# Why does a pulsed plasma-doping sheath grow as the cube root of time?

## Question

A flat wafer faces a uniform N₂⁺ plasma and is switched to −20 kV for 20 µs. I take the voltage as constant during the pulse, the sheath as collisionless and quasi-static, and the Bohm drift as zero. For the sheath width and the current density of the ions uncovered by the sheath edge I want to obtain

$$s(t)=s_0\left[1+\tfrac23\,\omega_{pi}t\right]^{1/3},\qquad J(t)=\tfrac29\,e n_0u_0\left[1+\tfrac23\,\omega_{pi}t\right]^{-2/3}.\tag{1}$$

Here $s_0$ is the initial width, $\omega_{pi}$ the ion plasma frequency, $n_0$ the plasma density, and $u_0=\sqrt{2V_0e/M}$ the speed of an ion of mass $M$ that has fallen through the voltage $V_0$.

The Child–Langmuir law describes a steady flow across a fixed gap, but this gap moves. Can (1) be derived once with that law and once without it? What does each derivation assume, and do the assumptions hold over my pulse?

## Answer

The first derivation below solves Poisson's equation for a steady flow and then lets the boundary move. The second follows individual sheets of ions in time and uses neither a steady flow nor energy conservation. Both give the same growth rate at leading order in $(s_0/s)^2$, and both need $s(0)=s_0$ as a separate premise.

### Model and scales

The target is the plane $x=0$ and the plasma fills $x>0$. Units are SI, and $e$ is the positive elementary charge. The two derivations share four premises.

1. The problem is planar and electrostatic.
2. The ions are singly charged, cold and of uniform density $n_0$, and they are at rest until the sheath edge passes them. They then move nonrelativistically and without collisions. No ions are created in the sheath.
3. The electrons respond instantly and have a sharp edge at $x=s(t)$, with density zero inside the sheath and $n_0$ beyond it. Field and potential vanish at the edge and beyond, and the plasma is deeper than any width the sheath reaches.
4. The target absorbs each ion that arrives and emits nothing. Its potential steps from $0$ to $-V_0$ at $t=0$ and stays there.

Let $z=s-x$ be the depth below the edge, $U\ge0$ the potential drop from the edge, and $n$ the ion density. The field $E$, ion speeds and currents count as positive toward the target. Inside the sheath,

$$\frac{\partial U}{\partial z}=E,\qquad \frac{\partial E}{\partial z}=\frac{en}{\varepsilon_0}.\tag{2}$$

An edge advancing at speed $w=ds/dt$ uncovers $n_0w$ ions per unit area and time. This defines the uncovered current density,

$$J=en_0w.\tag{3}$$

Just after the step the electrons have left and the ions have not yet moved. In this *matrix sheath* $n=n_0$, so (2) gives $U=en_0z^2/2\varepsilon_0$. Setting $U=V_0$ at $z=s_0$ fixes the initial width. With $\omega$ short for $\omega_{pi}$, the scales are

$$s_0=\sqrt{\frac{2\varepsilon_0V_0}{en_0}},\qquad \omega=\sqrt{\frac{e^2n_0}{\varepsilon_0M}},\qquad u_0=\sqrt{\frac{2e}{M}\,V_0}=\omega s_0.\tag{4}$$

### Derivation 1: a steady flow with a moving boundary

Add the quasi-static premise: at each instant the sheath is the steady flow that belongs to a fixed gap of the present width $s$, with ions starting from rest at $z=0$.

In a steady flow the current density $j$ is the same at every depth, and each ion conserves its energy. The ion speed and density are therefore

$$u=\sqrt{\frac{2eU}{M}},\qquad n=\frac{j}{eu}.$$

Inserting them in (2) gives

$$\frac{d^2U}{dz^2}=\frac{\kappa}{\sqrt U},\qquad \kappa=\frac{j}{\varepsilon_0}\sqrt{\frac{M}{2e}}.$$

Multiply by $dU/dz$ and integrate from the edge, where $U$ and $dU/dz$ vanish:

$$\frac12\left(\frac{dU}{dz}\right)^2=2\kappa\sqrt U,\qquad \frac{dU}{dz}=2\kappa^{1/2}U^{1/4}.$$

Separating variables, with $U>0$ for $z>0$, gives $U^{3/4}=\tfrac32\kappa^{1/2}z$. The condition $U(s)=V_0$ then requires $\kappa=\tfrac49V_0^{3/2}/s^2$. The result is the Child–Langmuir law and its potential profile,

$$j=\frac49\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V_0^{3/2}}{s^2},\qquad U=V_0\left(\frac zs\right)^{4/3}.\tag{5}$$

By (4), $\varepsilon_0V_0=\tfrac12en_0s_0^2$, so the current can be written $j=\tfrac29en_0u_0(s_0/s)^2$.

The ions beyond the edge are at rest, so the flow has to be fed by the advance of the edge. Identify $j$ with the uncovered current (3):

$$\frac{ds}{dt}=\frac29\,u_0\,\frac{s_0^2}{s^2}.\tag{6}$$

Multiplying by $3s^2/s_0^3$ and using $u_0=\omega s_0$ gives $d(s/s_0)^3/dt=\tfrac23\omega$, so that

$$\left(\frac{s}{s_0}\right)^3=C+\frac23\,\omega t.\tag{7}$$

The premise $s(0)=s_0$ sets $C=1$, which is the width in (1). Substituting that width into $J=\tfrac29en_0u_0(s_0/s)^2$ gives the current in (1).

### Derivation 2: following the ion sheets

Return to premises 1–4 and consider an advancing edge, $w>0$. Label each plane sheet of ions by its initial position $a$, and call its later position $X(a,t)$. The sheet first feels a field at the time $t_a$. For the matrix ions, $a\le s_0$, this time is zero; for the others it is defined by $s(t_a)=a$.

**Motion of one sheet.** Suppose that the sheets keep their order, which is verified below. The ions between sheet $a$ and the edge are then those with labels from $a$ to $s(t)$, and their charge per area is $en_0(s-a)$ however they are distributed. Gauss's law and Newton's law give

$$E=\frac{en_0}{\varepsilon_0}\,[s(t)-a],\qquad \frac{\partial^2X}{\partial t^2}=-\omega^2\,[s(t)-a].\tag{8}$$

The force does not depend on $X$. Two integrations from rest at $X=a$ therefore give

$$X(a,t)=a-\omega^2\int_{t_a}^{t}(t-t')\,[s(t')-a]\,dt'.$$

Now differentiate with respect to the label. The lower limit contributes nothing, because either $t_a$ is constant or the integrand vanishes there. In terms of the age $\tau=t-t_a$ of the sheet,

$$\frac{\partial X}{\partial a}=1+\frac12\,\omega^2\tau^2.\tag{9}$$

This derivative is positive, so the sheets keep their order, as supposed.

**Width and voltage.** Let $a_T$ label the sheet that is just reaching the target. The width is $\int dX$ and the voltage is $\int E\,dX$, both taken from that sheet to the edge. Using (8), (9) and $\varepsilon_0V_0/en_0=s_0^2/2$,

$$s=\int_{a_T}^{s}\left(1+\tfrac12\omega^2\tau^2\right)da,\qquad \frac{s_0^2}{2}=\int_{a_T}^{s}(s-a)\left(1+\tfrac12\omega^2\tau^2\right)da.\tag{10}$$

Once the matrix ions have been collected, each sheet in flight has $a=s(t-\tau)$, and the age can serve as integration variable. Let $T$ be the age of the arriving sheet, which is its transit time. Then

$$s=\int_0^T w(t-\tau)\left(1+\tfrac12\omega^2\tau^2\right)d\tau,\tag{11}$$

$$\frac{s_0^2}{2}=\int_0^T[s(t)-s(t-\tau)]\,w(t-\tau)\left(1+\tfrac12\omega^2\tau^2\right)d\tau.\tag{12}$$

No quasi-static premise has entered these two equations.

**The slow limit.** Add two conditions. First, the edge speed is smooth and changes little during one transit, so that $w(t-\tau)$ may be replaced by $w(t)$ and $s(t)-s(t-\tau)$ by $w\tau$. Second, $\omega T\gg1$, so that the term in $\tau^2$ dominates each integral. Equations (11) and (12) reduce to

$$s=\frac16\,\omega^2wT^3,\qquad s_0^2=\frac14\,\omega^2w^2T^4.$$

The second relation gives $s_0=\tfrac12\omega wT^2$. Dividing the first by this, and also solving it for $w$, yields

$$\frac{s}{s_0}=\frac{\omega T}{3},\qquad w=\frac{2s_0}{\omega T^2}.\tag{13}$$

Since $w=ds/dt$, these two combine into an equation for the transit time:

$$\frac{\omega s_0}{3}\frac{dT}{dt}=\frac{2s_0}{\omega T^2},\qquad\text{so}\qquad \frac{d(T^3)}{dt}=\frac{18}{\omega^2}.$$

Integration gives $(\omega T/3)^3=C+\tfrac23\omega t$, which by (13) is (7). The uncovered current is

$$J=en_0w=\frac{2en_0u_0}{(\omega T)^2}=\frac29\,en_0u_0\left(\frac{s_0}{s}\right)^2.$$

With $C=1$, both parts of (1) follow again.

In the same limit, (8) gives an acceleration $\omega^2w\tau$ toward the target. The impact speed is therefore $\tfrac12\omega^2wT^2=\omega s_0=u_0$. The impact energy $eV_0$, which the first derivation put in through energy conservation, comes out here as a result.

### What each route assumes

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Shared model | premises 1–4 | premises 1–4 |
| Ion dynamics | energy conserved in a frozen potential | Newton's law in the time-dependent field |
| Ion conservation | uniform current, equal to $J$ | fixed charge between two sheets |
| Slowness | imposed at the start | imposed on (11) and (12) |
| Added conditions | steady flow from rest | matrix ions gone, $\omega T\gg1$, slowly varying $w$ |
| Integration constant | $s(0)=s_0$ imposed | $s(0)=s_0$ imposed |

**Route 1** requires a gap that changes little during a transit, an edge that is slow compared with the ions, and the same current at both ends of the sheath. Each requirement can be checked against the solution.

By (5), the ion speed is $u=u_0(z/s)^{2/3}$, so the transit time is $T=\int_0^s dz/u=3s/u_0$, in agreement with (13). The fractional growth of the gap during one transit is

$$\eta=\frac{wT}{s}=\frac23\left(\frac{s_0}{s}\right)^2.\tag{14}$$

By (6), the ratio of edge speed to impact speed is $w/u_0=\eta/3$.

The ion charge per area in flight is $\varepsilon_0$ times the field at the target:

$$Q=\frac{4\varepsilon_0V_0}{3s}=\frac{2en_0s_0^2}{3s}=\eta\,en_0s.$$

This charge falls as the sheath grows. By charge conservation, the ion current that reaches the target is, to first order in $\eta$,

$$J_{\text{target}}=J-\frac{dQ}{dt}=(1+\eta)\,J.$$

All three requirements thus reduce to $\eta\ll1$. The $J$ in (1) is the current uncovered at the edge, and it equals the ion current at the target at leading order.

**Route 2** requires that $1/(\omega T)^2$ and $\beta=(T/w)\,dw/dt$ be small in magnitude. Equations (13) and (14) give

$$\frac{1}{(\omega T)^2}=\frac{\eta}{6},\qquad \beta=-2\eta.$$

Its two conditions therefore also reduce to $\eta\ll1$.

Because this route makes its approximation last, it also supplies the first correction. With $\dot w=dw/dt$, put $w(t-\tau)\approx w-\dot w\tau$ in (11). In (12), the product of the first two factors becomes $w^2\tau-\tfrac32w\dot w\tau^2$. To first order in the two small quantities,

$$s=\frac{\omega^2wT^3}{6}\,A,\qquad A=1+\frac{6}{(\omega T)^2}-\frac34\beta=1+\frac52\eta,$$

$$s_0^2=\frac{\omega^2w^2T^4}{4}\,B,\qquad B=1+\frac{4}{(\omega T)^2}-\frac65\beta=1+\frac{46}{15}\eta.$$

The transit time cancels in the ratio $s_0^3/s^2$, which leaves

$$w=\frac29\,u_0\frac{s_0^2}{s^2}\,\frac{A^2}{B^{3/2}}=\frac29\,u_0\frac{s_0^2}{s^2}\left[1+\frac25\eta+O(\eta^2)\right].\tag{15}$$

At a given width, the edge speed and the uncovered current exceed their leading-order values by the fraction $2\eta/5$.

**Both routes impose the initial condition outside their range.** At $s=s_0$, equation (14) gives $\eta=2/3$, so the condition $\eta\ll1$ is not met at the start of the pulse.

The start follows from (10). For $\omega t\ll1$, all ions in the sheath have age $t$, apart from those of a thin layer $s-s_0$. With $d=s-a_T$, the two integrals become $s=d\,(1+\tfrac12\omega^2t^2)$ and $s_0^2=d^2(1+\tfrac12\omega^2t^2)$ through order $t^2$. Eliminating $d$ gives

$$s\approx s_0\left(1+\tfrac14\omega^2t^2\right).$$

The edge of this model starts from rest, and the uncovered current starts from zero. The value $\tfrac29en_0u_0$ that (1) gives at $t=0$ is an extrapolation of the slow solution.

At late times, integrating (15) to the same order gives

$$\left(\frac{s}{s_0}\right)^3-\frac45\,\frac{s}{s_0}=\frac23\,\omega t+\text{constant}.$$

The correction term grows with $s$ and eventually exceeds any fixed constant. The 1 in the brackets of (1) is thus a convention that makes the curve pass through $s_0$, while the growth rate (6) is what both routes derive.

**Both routes take the ions beyond the edge to be at rest.** To test this premise, let those ions drift toward the target at the Bohm speed $u_B=\sqrt{k_BT_e/M}$, where $T_e$ is the electron temperature. Keep their density at $n_0$, and keep (5) as the sheath law on the premise $u_B\ll u_0$. The supply at the edge becomes $en_0(w+u_B)$, and (6) is replaced by

$$\frac{ds}{dt}=u_B\left(\frac{s_c^2}{s^2}-1\right),\qquad s_c=s_0\sqrt{\frac{2u_0}{9u_B}}.$$

The width now approaches the limit $s_c$. Separating variables with $s(0)=s_0$ gives

$$t=\frac{s_c}{u_B}\left[g\!\left(\frac{s}{s_c}\right)-g\!\left(\frac{s_0}{s_c}\right)\right],\qquad g(y)=\operatorname{artanh}y-y.\tag{16}$$

For small $y$, $g\approx y^3/3$, and (16) returns to (1). Dropping the drift therefore requires $s^2\ll s_c^2$, which is the same as $u_B\ll w$. Together with $\eta\ll1$, this gives the range of (1) within the model:

$$1\ll\left(\frac{s}{s_0}\right)^2\ll\frac{2u_0}{9u_B}.\tag{17}$$

### Your pulse

Take $M$ = 28 amu for N₂⁺ and $V_0$ = 20 kV. For the plasma I assume a model with $n_0$ = 10⁹ cm⁻³ and $k_BT_e$ = 2 eV, so the following numbers belong to that model.

The scales are $s_0$ = 4.70 cm, $u_0$ = 371 km/s and $1/\omega_{pi}$ = 127 ns. The Bohm speed is 2.63 km/s. Equations (1), (3) and (14) give:

| $t$ (µs) | $s$ (cm) | $J$ (A/m²) | $\eta$ | $u_B/w$ |
|---|---|---|---|---|
| 2 | 10.6 | 2.59 | 0.13 | 0.16 |
| 5 | 14.2 | 1.46 | 0.073 | 0.29 |
| 10 | 17.7 | 0.929 | 0.047 | 0.45 |
| 20 | 22.3 | 0.589 | 0.030 | 0.71 |

At the end of the pulse the transit time is 1.80 µs, and the correction in (15) is 1.2 percent. By then $n_0s$ ions per area have been uncovered, the matrix ions included, and the fraction $\eta$ of them is still in flight. Each ion carries two atoms, so the drift-free dose delivered up to that moment is $2n_0s(1-\eta)$ = 4.32 × 10¹⁰ nitrogen atoms per cm².

The upper condition in (17) is the more restrictive one at the end of this pulse: $(s/s_0)^2$ has reached 22.4, against a bound of 31.4. Solving (16) gives a final width of 19.3 cm, which is 13 percent below the value from (1). By (5), the final current is then 0.785 A/m², which is 33 percent above the value from (1). For this model plasma, the drift changes the final current by more than ten times the quasi-static correction in (15).

The plot below shows the widths from (1) and (16) for $V_0$ = 20 kV, $n_0$ = 10⁹ cm⁻³ and $k_BT_e$ = 2 eV, continued past the end of the pulse as if the voltage stayed on. Both curves are made to start at $s_0$ and stay close for the first few microseconds, but they have clearly separated by 20 µs. The cube-root law then keeps growing without bound, while the width with the Bohm drift bends toward the limit $s_c$ = 26.4 cm.

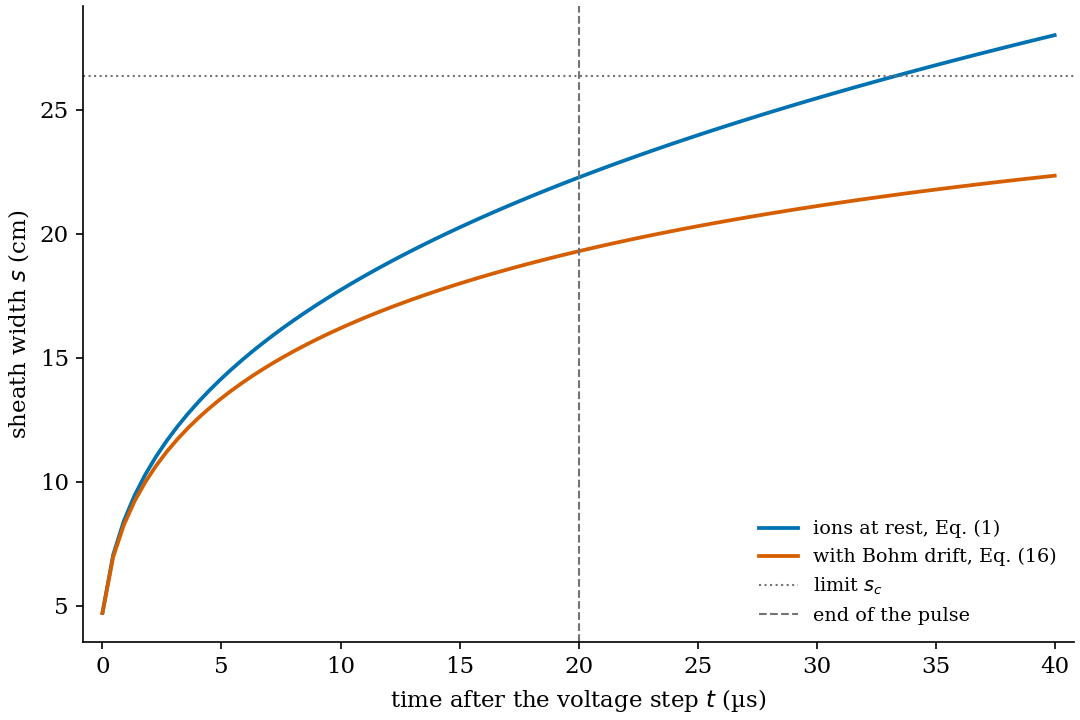

